Supersaturation of a chlorosilane gas with respect to silicon: limits and scaling

Driving force

Take an ideal gas of H₂, HCl and species SiH_aCl_b at temperature T over pure, unstrained silicon. Partial pressures p are in units of 1 bar. Let K_i(T) be the equilibrium constant of the etching reaction that forms species i,

Si(s) + b HCl ⇌ SiH_aCl_b + ½(b − a) H₂.

The Gibbs energy released per mole of Si deposited from that species is

Δμ_i = RT ln S_i, S_i = p_i p_H₂^((b−a)/2)/(K_i p_HCl^b). (1)

Deposition is favoured for S_i > 1 and etching for S_i < 1. In particular,

S₀ = p_SiH₂Cl₂/(K₀ p_HCl²),
S_d = p_SiCl₂ p_H₂/(K_d p_HCl²),
S₄ = p_SiCl₄ p_H₂²/(K₄ p_HCl⁴).

All Δμ_i agree if and only if the gas species are in mutual equilibrium. At fixed composition, S_i scales as pressure to the power 1 − (a + b)/2.

Dimensionless groups

Consider a model gas of H₂, HCl, SiH₂Cl₂, SiCl₂ and SiCl₄ in mutual equilibrium, with common supersaturation S and P = p_H₂. Per H₂ molecule it contains x silicon atoms, h HCl molecules and 2x + y chlorine atoms. The excess y > 0 comes from HCl added to SiH₂Cl₂ or released by deposition. Define

A = K_d + K₀P, B = K₄P, h* = √(A/B).

Three groups, ξ = x/h*, η = y/h* and σ = 1/(Ah*), determine S through u = h/h*:

η = u + 2ξu²/(1 + u²), S = σξ/[u²(1 + u²)]. (2)

The fraction of gaseous silicon in SiCl₄ is f = u²/(1 + u²). Temperature and pressure act on S through A and B. At fixed x and y,

d ln S = −c d ln A − (1 − c) d ln B,
c = (1 − f)(h + 8xf)/[h + 4xf(1 − f)]. (3)

Limits and crossovers

Excess chlorine, at fixed ξ:

η → 0: S = [x/(Ay²)] [1 + 4ξη − (1 + 4ξ²)η² + …], (4)
η → ∞: S = [x/(B(y − 2x)⁴)] [1 − (η − 2ξ)⁻² + …]. (5)

The crossover, where SiCl₄ holds half the silicon, is y = h* + x.

Silicon content, at fixed η:

ξ → 0: S = [x/(Ay²(1 + η²))] [1 + 4ξη(1 + 2η²)/(1 + η²)² + …], (6)
ξ → ∞: S = [2Bx²/(A²y)] [1 + (2ξη)^(−1/2) + …]. (7)

The crossover, where HCl and SiCl₄ share y equally, is ξ = 1/η + η/4.

Pressure, at fixed x and y:

P → 0: S = [x/(K_d y²)] [1 + mP + …], m = [K₄(4xy − y²) − K₀]/K_d, (8)
P → ∞: S = (C/P) [1 − c∞P_c/P + …]. (9)

Here C and c∞ are S and c evaluated with A = K₀ and B = K₄. At the crossover P_c = K_d/K₀, SiH₂Cl₂ overtakes SiCl₂.

Deposition gives way to etching when y exceeds

y_e = h_e + 2Bh_e⁴, h_e² = [√(A² + 4Bx) − A]/(2B). (10)

Proofs

Inserting μ = μ° + RT ln p for each gas in Δμ_i = μ_i + ½(b − a)μ_H₂ − bμ_HCl − μ_Si gives (1). In a gas reaction with coefficients ν_i for the silicon species, silicon conservation requires Σν_i = 0. Chlorine and hydrogen conservation fix the coefficients of HCl and H₂ as −Σν_i b_i and ½Σν_i(b_i − a_i). The reaction Gibbs energy is therefore Σν_iΔμ_i, which vanishes if all Δμ_i agree. Conversely, converting species j into species i has Gibbs energy Δμ_i − Δμ_j, so mutual equilibrium forces equality.

By (1), the amounts of SiH₂Cl₂, SiCl₂ and SiCl₄ per H₂ are SK₀Ph², SK_d h² and SBh⁴. The balances are

x = S(Ah² + Bh⁴), y = h + 2SBh⁴.

Scaling them gives (2), and setting S = 1 gives (10). As u rises from zero to infinity, η increases monotonically from zero to infinity and S falls, so the root u and the threshold y_e are unique. Differentiating the balances gives

d ln S + (1 − f) d ln A + f d ln B + 2(1 + f) d ln h = 0,
h d ln h + 2xf(d ln S + d ln B + 4 d ln h) = 0.

Eliminating d ln h yields (3).

Iterating the first equation of (2) gives

η → 0: u = η − 2ξη² + 8ξ²η³ + …,
η → ∞: u = η − 2ξ + O(η⁻²),
ξ → 0: u = η − 2ξη²/(1 + η²) + …,
ξ → ∞: u² = [η/(2ξ)] [1 − (2ξη)^(−1/2) + …].

Substitution into S yields (4) to (7). The two crossovers follow from u = 1 and u = η/2.

For small P, h = y − 2xy²B/A + O(P²), which gives (8). For large P, write A = K₀P(1 + P_c/P). The factor P common to A and B leaves h unchanged and divides S by P; applying (3) to the remaining factor gives (9).

SiH₂Cl₂ epitaxy at 850 °C

Take a hydrogen pressure of 20 Torr, x = 0.01 and y = 0.02. Assume the model constants K₀ = 8, K_d = 2 and K₄ = 100000; the following numbers are the model's.

Then RT = 9.34 kJ/mol, h* = 0.0288, ξ = 0.347, η = 0.694 and σ = 15.7. Equation (2) gives S = 14.6 and Δμ = 25.0 kJ/mol. The gas lies below all three crossovers: y = 0.0388, x = 0.0465 and a hydrogen pressure of 188 Torr. Etching begins at y_e = 0.0526.

At y = 0.002, (2) gives S = 1230 and (4) gives 1230. At y = 0.2, (2) gives 0.00345 and (5) gives 0.00348.

The plot below shows S from (2) against y at 850 °C, x = 0.01 and a hydrogen pressure of 20 Torr, together with the power laws x/(Ay²) and x/(By⁴) to which (4) and (5) reduce for very small and very large y. The curve passes from the first law towards the second, steepening as SiCl₄ takes up the silicon. It falls through S = 1 at y_e = 0.0526, a little beyond the crossover at y = 0.0388.

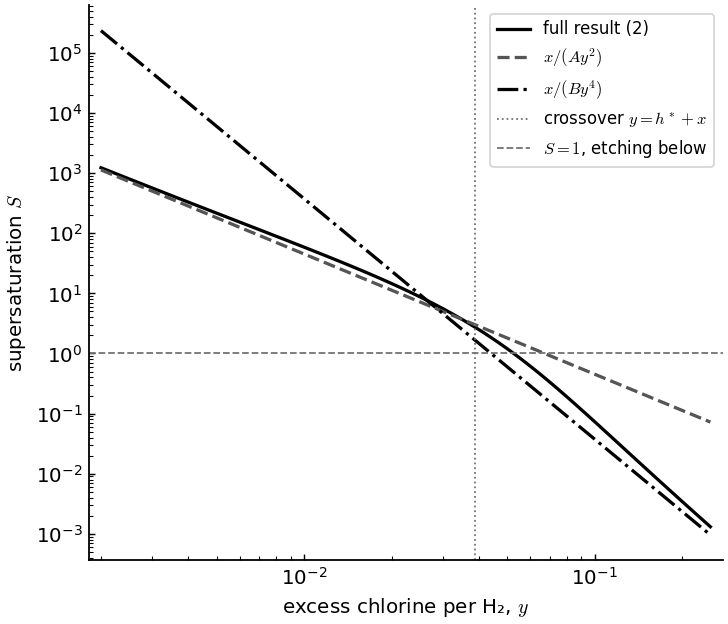

At y = 0.02, m = 16 is positive, so S first rises with pressure before falling as 1/P. By (3) it is stationary where P = (c − 1)P_c, which places its maximum at 33.8 Torr.

Finally, take a gas out of mutual equilibrium with the same x and y, holding 0.008 SiH₂Cl₂, 0.0019 SiCl₂ and 0.0001 SiCl₄ per H₂. Equation (1) gives Δμ₀ = 42.6, Δμ_d = 8.27 and Δμ₄ = −13.2 kJ/mol. This gas is supersaturated through SiH₂Cl₂ and SiCl₂ but undersaturated through SiCl₄, so no single S describes it.